# The Pekeris centrifugal replacement: limits and scaling

## 1. The model and its dimensionless groups

Two atoms of reduced mass $\mu$ move nonrelativistically in one central potential. With vibrational quantum number $v$ and rotational quantum number $J$, the reduced radial function $\psi$ obeys

$$-\frac{\hbar^2}{2\mu}\frac{d^2\psi}{dr^2}+\left[D_eu^2+B_eJ(J+1)\frac{r_e^2}{r^2}\right]\psi=E\psi,\qquad u=1-\frac{y}{y_e},\qquad y=\frac{1}{e^{ar}+q}.$$

Here $y_e=y(r_e)$ and $B_e=\hbar^2/(2\mu r_e^2)$. The variable $u$ vanishes at the bond length $r_e$ and tends to 1 at large $r$, so $D_e$ is the well depth. All spectroscopic constants are energies, and $E$ is counted from the bottom of the $J=0$ well.

The five dimensional quantities $\hbar,\mu,D_e,r_e,a$ contain three base dimensions and therefore form two groups. The pure number $q$ adds a third. We choose a shape $c$, a stiffness $s$ and a quantum size $N$,

$$c=qe^{-ar_e},\qquad s=\frac{ar_e}{1+c},\qquad N=\frac1s\sqrt{\frac{D_e}{B_e}},$$

with $a>0$ and $-1<c<1$. The state enters through

$$t=v+\tfrac12,\qquad \sigma=\frac tN,\qquad \ell=\frac{B_eJ(J+1)}{D_e}=\frac{J(J+1)}{s^2N^2}.$$

With $x=(r-r_e)/r_e$ and $\varepsilon=E/D_e$, the problem becomes

$$-\frac{1}{s^2N^2}\frac{d^2\psi}{dx^2}+\left[u^2+\frac{\ell}{(1+x)^2}\right]\psi=\varepsilon\psi,\qquad \frac{du}{dx}=s(1-u)(1+cu).\tag{1}$$

All numbers below belong to a model of the process gas H₂ at $v$ = 5 and $J$ = 10. Each atom has mass 1.008 amu. The assumed parameters are $D_e$ = 4.75 eV, $r_e$ = 0.74 Å, $a$ = 1.6 Å⁻¹ and $c$ = −0.2. They give $B_e$ = 7.57 meV, $s$ = 1.48, $N$ = 16.9, $\sigma$ = 0.325 and $\ell$ = 0.175.

## 2. The replacement

Integrating the second part of Eq. (1) gives

$$sx=\frac{1}{1+c}\ln\frac{1+cu}{1-u}=u+\frac p2u^2+\frac m3u^3+\frac n4u^4+\dots,$$

where $p=1-c$, $m=1-c+c^2$ and $n=(1-c)(1+c^2)$. Substitution in $(1+x)^{-2}=1-2x+3x^2-4x^3+5x^4-\dots$ yields $r_e^2/r^2=1+g_1u+g_2u^2+\dots$, with

$$g_1=-\frac2s,\qquad g_2=\frac{3}{s^2}-\frac ps,\qquad g_3=-\frac{4}{s^3}+\frac{3p}{s^2}-\frac{2m}{3s},$$

$$g_4=\frac{5}{s^4}-\frac{6p}{s^3}+\frac{3p^2+8m}{4s^2}-\frac{n}{2s}.\tag{2}$$

The Pekeris-type replacement stops this series after $u^2$, which matches the value, slope and curvature at $r_e$. Because $u$ is linear in $y$, it reads $r_e^2/r^2\to C_0+C_1y+C_2y^2$, with

$$C_0=1-\frac{3-c}{s}+\frac{3}{s^2},\qquad C_1=-\frac{g_1+2g_2}{y_e},\qquad C_2=\frac{g_2}{y_e^2}.\tag{3}$$

In units of $D_e$, the replaced effective potential is $\varepsilon_\infty-P(1-u)+Q(1-u)^2$, where

$$\varepsilon_\infty=1+\ell C_0,\qquad P=2+\ell(g_1+2g_2),\qquad Q=1+\ell g_2.$$

It is a quadratic in $y$, like the potential at $J=0$. We require $Q>0$.

## 3. The hypergeometric spectrum

For $c\ne0$, put $\zeta=qy$. Then $d\zeta/dx=-s(1+c)\zeta(1-\zeta)$, and the replaced equation is

$$\left[\zeta(1-\zeta)\frac{d}{d\zeta}\right]^2\psi=\left[\kappa^2(1-\zeta)+\rho^2\zeta-\left(\Lambda^2-\tfrac14\right)\zeta(1-\zeta)\right]\psi,$$

$$\kappa^2=\frac{N^2(\varepsilon_\infty-\varepsilon)}{(1+c)^2},\qquad \kappa^2-\rho^2=\frac{N^2P}{c(1+c)}-\frac{N^2Q}{c^2},\qquad \Lambda=\frac Lc,$$

with $L=\sqrt{N^2Q+c^2/4}$. The solution that decays at large $r$ has $\kappa>0$:

$$\psi=|\zeta|^\kappa(1-\zeta)^\rho\,{}_2F_1\!\left(\kappa+\rho+\tfrac12-\Lambda,\ \kappa+\rho+\tfrac12+\Lambda;\ 2\kappa+1;\ \zeta\right).$$

In place of $\psi=0$ at $r=0$, we take as a premise that $\psi$ vanishes at the inner end of the range of $y$. That end is $r\to-\infty$ for $c\ge0$ and the pole of $y$ for $c<0$. The condition is met when the series terminates, $\kappa+\rho=\Lambda-t$, with $\rho>0$ if $c>0$. Dividing $\kappa^2-\rho^2$ by this sum gives $\kappa-\rho$, and hence $K=(1+c)\kappa$:

$$\varepsilon=\varepsilon_\infty-\frac{K^2}{N^2},\qquad K=\frac{N^2P-(1+c)\left[2Lt-c\left(t^2+\frac14\right)\right]}{2(L-ct)}.\tag{4}$$

Equation (4) extends to $c=0$ by continuity. Letting $N\to\infty$ at fixed $\sigma$ and $\ell$, and then expanding in both, gives

$$\varepsilon=2\sigma-m\sigma^2+\ell+\frac{3(1-ps)}{s^2}\sigma\ell-\frac{\ell^2}{s^2}+\frac{3-ps}{s^4}\ell^3+\dots,\tag{5}$$

where the omitted terms begin with $\sigma^3$, $\sigma^2\ell$ and $\sigma\ell^2$.

## 4. The order of the error

Define the error $\Delta\varepsilon$ as the replaced level minus the unreplaced level of Eq. (1). Hold $v$, $s$ and $c$ fixed, and count $1/N$, $\sigma$ and $\ell$ as small quantities of one order $\delta$. Restoring the dropped terms by first-order perturbation theory gives

$$\Delta\varepsilon=-\ell\left(g_3\langle u^3\rangle+g_4\langle u^4\rangle+\dots\right).$$

The replaced well has its minimum at $u_0=\ell/(sQ)\approx\ell/s$. Let $z$ be $s$ times the displacement in $x$ from that minimum. To leading order in $u_0$, we have $u-u_0=z-pz^2/2+\dots$, and the well is $z^2-pz^3+\dots$. Its harmonic part has level spacing $2/N$ and moments

$$\langle z^2\rangle=\sigma,\qquad \langle z^4\rangle=\frac32\sigma^2+\frac{3}{8N^2}.$$

The cubic term mixes in the oscillator states $v'=v\pm1$ and $v\pm3$, so that

$$\langle z^3\rangle=pN\sum_{v'\ne v}\frac{|\langle v'|z^3|v\rangle|^2}{v'-v}=p\left(\frac{15}{4}\sigma^2+\frac{7}{16N^2}\right).$$

Through order $\delta^2$, therefore, $\langle u^3\rangle=3u_0\langle z^2\rangle+\langle z^3\rangle-\frac32p\langle z^4\rangle$ and $\langle u^4\rangle=\langle z^4\rangle$. The fifth and sixth moments are of order $\delta^3$. The second-order perturbation term scales as $\ell^2N\langle z^6\rangle\sim\delta^4$. With $G=pg_3+g_4$, the result is

$$\boxed{\Delta\varepsilon=-\ell\left[\frac32G\sigma^2+\frac{3g_3}{s}\sigma\ell+\frac{3g_4-pg_3}{8N^2}\right]+O(\delta^4).}\tag{6}$$

The error is of third order. Its first term in $\ell$ alone follows from the shift of the well bottom, $-\ell g_3u_0^3\approx-g_3\ell^4/s^3$, and is of fourth order.

The Dunham coefficients are defined by $E=\sum Y_{ij}t^i[J(J+1)]^j$. The replacement leaves every $Y_{i0}$ unchanged, since it acts through $\ell$. Equation (6) contains none of the terms written out in Eq. (5), so four rotational coefficients are reproduced at leading order in $1/N$:

| Coefficient | Leading form | Model value (meV) |
|---|---|---|
| $Y_{01}$ | $B_e$ | 7.57 |
| $Y_{11}$ | $3(1-ps)B_e/(s^2N)$ | −0.476 |
| $Y_{02}$ | $-B_e/(s^4N^2)$ | −0.00551 |
| $Y_{03}$ | $(3-ps)B_e/(s^8N^4)$ | 4.91 × 10⁻⁶ |

The first coefficients to be wrong at their own leading order are $Y_{21}$ and $Y_{12}$, followed by $Y_{04}$ among the fourth-order terms. The coefficient $Y_{01}$ acquires a relative error of order $1/N^2$.

| Error | Leading form | Contribution to the model level (meV) |
|---|---|---|
| $\Delta Y_{21}$ | $-3GB_e/(2N^2)$ | 20.3 |
| $\Delta Y_{12}$ | $-3g_3B_e/(s^3N^3)$ | 14.3 |
| $\Delta Y_{01}$ | $-(3g_4-pg_3)B_e/(8N^2)$ | −0.0920 |
| $\Delta Y_{04}$ | $-g_3B_e/(s^9N^6)$ | 0.206 |

## 5. The regimes of each parameter

### Rotation

In Eq. (6), the $Y_{21}$ and $Y_{01}$ terms are linear in $J(J+1)$, and the $Y_{12}$ term is quadratic. The $Y_{12}$ and $Y_{21}$ terms are equal in size at

$$\ell_\times=s\sigma\left|\frac{G}{2g_3}\right|.$$

With $J$ treated as continuous, this crossover lies at $J$ = 12.0 for the model. The chosen level is below it, where the $Y_{21}$ term is the larger.

At large $\ell$ the well itself is at stake. The replaced minimum moves to infinity, $u_0=1$, at

$$\ell_P=\frac{s^2}{(2-c)s-3},$$

provided $(2-c)s>3$. Otherwise the replaced well survives at every $\ell$. The unreplaced potential is stationary where $\ell=su(1-u)(1+cu)(1+x)^3$. The right side vanishes at $u=0$ and as $u\to1$, and its maximum $\ell_*$ marks the loss of the well.

The model has $\ell_*$ = 2.34 ($J$ = 37.8) and $\ell_P$ = 8.56 ($J$ = 72.8). Between these values the replacement supplies a well that Eq. (1) does not have.

The loss of the well is seen by plotting the effective potential with and without the replacement on either side of $\ell_*$, at the model's $s$, $c$ and $N$. At $J$ = 25 both potentials have a well and nearly agree around its bottom, whereas at $J$ = 40 the unreplaced potential falls monotonically and only the replaced one keeps a minimum. At large $x$ the replaced curves level off at $\varepsilon_\infty=1+\ell C_0$, above the limit 1 that the unreplaced curves approach.

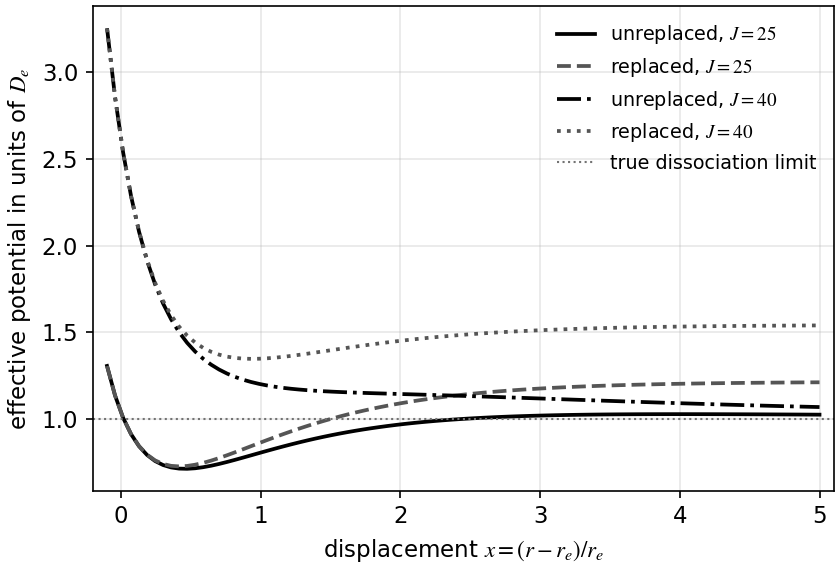

### Vibration

When $1/N$, $\sigma$ and $\ell$ are small and of one order, the error follows Eq. (6). At large $\sigma$ the spectrum ends at the value $t_{\max}$ where $K=0$. Differentiating Eq. (4) gives $dK/dt=-(1+c)+cK/(L-ct)$, so near that end

$$\varepsilon\approx1+\ell C_0-\frac{(1+c)^2}{N^2}(t_{\max}-t)^2.$$

The unreplaced centrifugal term vanishes at infinity, and its continuum begins at $D_e$ for every $J$. The replacement therefore shifts the dissociation limit falsely by

$$\Delta E_\infty=J(J+1)B_eC_0.\tag{7}$$

The model has $C_0$ = 0.207 and $\Delta E_\infty$ = 173 meV. For $C_0>0$, the replaced levels cross $D_e$ at $K=N\sqrt{\ell C_0}$. In the model this happens at $t$ = 14.0, while $t_{\max}$ = 18.0. The levels $v$ = 14 to 17 of Eq. (4) thus appear bound although they lie in the continuum of Eq. (1).

### Stiffness

Equation (2) gives

$$G=\frac5{s^4}-\frac{10p}{s^3}+\frac{15p^2+8m}{4s^2}-\frac{4pm+3n}{6s}.$$

Each error coefficient is a polynomial in $1/s$, so its limits and their first corrections can be read off:

| Quantity | Small $s$ | Large $s$ |
|---|---|---|
| $C_0$ | $\frac{3}{s^2}\left(1-\frac{3-c}{3}s\right)$ | $1-\frac{3-c}{s}$ |
| $g_3$ | $-\frac{4}{s^3}\left(1-\frac34ps\right)$ | $-\frac{2m}{3s}+\frac{3p}{s^2}$ |
| $G$ | $\frac{5}{s^4}(1-2ps)$ | $-\frac{4pm+3n}{6s}+\frac{15p^2+8m}{4s^2}$ |

In a stiff well at fixed $\sigma$ and $\ell$, the error (6) falls as $1/s$. Meanwhile $C_0\to1$, so the threshold shift grows to the whole centrifugal energy at $r_e$.

In a soft well the $Y_{21}$ and $Y_{12}$ terms both grow as $s^{-4}$. The expansion about $x=0$ then requires a small amplitude and a small displacement, $\sqrt{2\sigma}/s\ll1$ and $\ell/s^2\ll1$.

The two regimes meet at the minimum of $C_0$, which lies at $s=6/(3-c)$ and has the value $1-(3-c)^2/12$. For the model's shape these are 1.88 and 0.147. Since $G$ has opposite signs in the two limits, $\Delta Y_{21}$ passes through zero, here at $s$ = 0.673.

### Shape

At $c=0$, Eq. (1) gives $u=1-e^{-sx}$, the Morse potential, and Eq. (4) reduces to $K=NP/(2\sqrt Q)-t$. For $\ell=0$ and $N\to\infty$, the first correction in $c$ is

$$\varepsilon=2\sigma-\sigma^2+c\,\sigma^2(1-\sigma)+O(c^2).$$

As $c\to1$, the well becomes symmetric, $u=\tanh sx$, and

$$G=\frac5{s^4}+\frac2{s^2}-p\left(\frac{10}{s^3}+\frac2{s^2}+\frac5{3s}\right)+O(p^2).$$

In that limit $\Delta Y_{21}$ is negative for every $s$.

As $c\to-1$ at fixed $s$, we obtain $u=sx/(1+sx)$. At $s=1$ this is the Kratzer potential, with $u=1-r_e/r$. Then $r_e^2/r^2=(1-u)^2$ is already quadratic in $u$, and the replacement makes no error. To first order in the distance from this point,

$$C_0\approx-g_3\approx(1+c)-2(s-1).$$

The sign of $\Delta Y_{12}$ has its own crossover. The quantity $s^3g_3$ is a quadratic in $s$ with discriminant $-(5+22c+5c^2)/3$, which is negative for $c>(4\sqrt6-11)/5$ = −0.240. In that range, which includes the model, $g_3<0$ and $\Delta Y_{12}>0$ for every $s$.

### Quantum size and mass

At large $N$ and fixed $\sigma$ and $\ell$, the corrections to Eq. (5) start at $1/N^2$. They come from the terms $c^2/4$ in $L$ and $\frac14$ in $K$. For a fixed potential, $N\propto\mu^{1/2}$ and $B_e\propto\mu^{-1}$. At fixed $v$ and $J$, the errors therefore scale as

$$\Delta Y_{21},\ \Delta Y_{01}\propto\mu^{-2},\qquad \Delta Y_{12}\propto\mu^{-5/2},\qquad \Delta Y_{04}\propto\mu^{-4},\qquad \Delta E_\infty\propto\mu^{-1}.$$

At small $N$ the well runs out of levels. For $v=J=0$, Eq. (4) gives $K=L-\frac12$, so binding requires $N>N_c=\frac12\sqrt{1-c^2}$, which is 0.490 for the model's shape. Under the boundary premise of Section 3, the binding energy vanishes there as $4D_e(N-N_c)^2$.

## 6. The model level

To obtain the error without expanding in $\delta$, we diagonalise Eq. (1) with and without the replacement in a basis of sinc functions. The grid has 64 points, spaced by 0.06 in $x$ and starting at $x$ = −0.7, so it lies within $r>0$. The replaced grid level agrees with Eq. (4) to one part in $10^6$, which confirms the boundary premise for this level to that precision.

| Quantity | Value (meV) |
|---|---|
| Replaced level, Eq. (4) | 3051.5 |
| Unreplaced level, grid | 3026.4 |
| Error $\Delta E$ | 25.0 |
| Third-order error, Eq. (6) | 34.6 |
| Threshold shift, Eq. (7) | 172.8 |

The replacement places the level too high, by less than the threshold shift. The error is 0.83% of the level energy and 4.8% of its rotational part $E(v,J)-E(v,0)$.

To isolate the order of the error, replace $N$ by $kN$ and $\ell$ by $\ell/k$ at fixed $v$, $s$ and $c$. Every term in the bracketed expression of Eq. (6), with its prefactor $\ell$, then scales as $k^{-3}$. Diagonalisation on grids contracted around the minimum gives:

| $k$ | $\Delta E$ (meV) | Ratio of $\Delta E$ to Eq. (6) |
|---|---|---|
| 1 | 25.0 | 0.725 |
| 10 | 0.0333 | 0.965 |
| 100 | 3.44 × 10⁻⁵ | 0.996 |

The ratio tends to 1, as a third-order error requires. At the model's own $\sigma$ and $\ell$, the terms beyond third order reduce the error from 34.6 meV to 25.0 meV.